Two particles with electron-like charge and mass repel each other, and a hard wall keeps their separation $s$ below $R=4$ bohr. In this model, the repulsion puts a kink in the wave function at contact: $\psi(s)\approx\psi(0)(1+\kappa s)$. The slope $\kappa$ can be recovered from the figure.

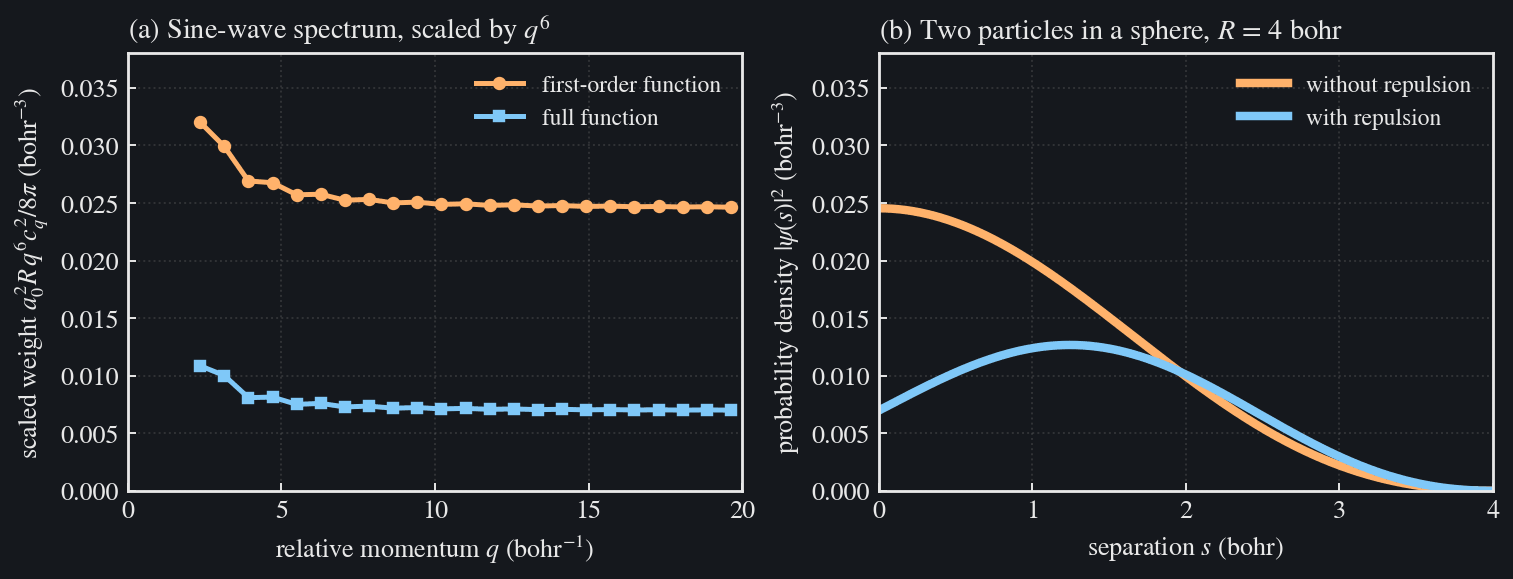

Expand $\psi$ in sine waves $\sin(qs)/(s\sqrt{2\pi R})$ with coefficients $c_q$. At large $q$, smooth parts average out and the kink dominates. Integrating by parts gives

$$c_q^2\to\frac{32\pi\,\kappa^2|\psi(0)|^2}{R\,q^6}.$$

Multiplying by $q^6$ therefore flattens the tail. With the factors on the axis of (a), the blue plateau lies at $4\kappa^2a_0^2|\psi(0)|^2$, where $a_0=1$ bohr.

Now compare the blue level at the right edge of (a) with the blue curve's starting height at $s=0$ in (b). Their ratio gives $4\kappa^2a_0^2\approx1$, so $|\kappa|\approx\tfrac12$ bohr⁻¹. The square hides the sign, but the blue density rises from contact, so $\kappa$ is positive.

The orange pair gives the same ratio. In first order the repulsion acts on the undisturbed function, so the same $\kappa$ multiplies that function's larger contact value. The gap between the plateaus thus measures how far repulsion has emptied the contact point, while the kink's relative slope stays the same.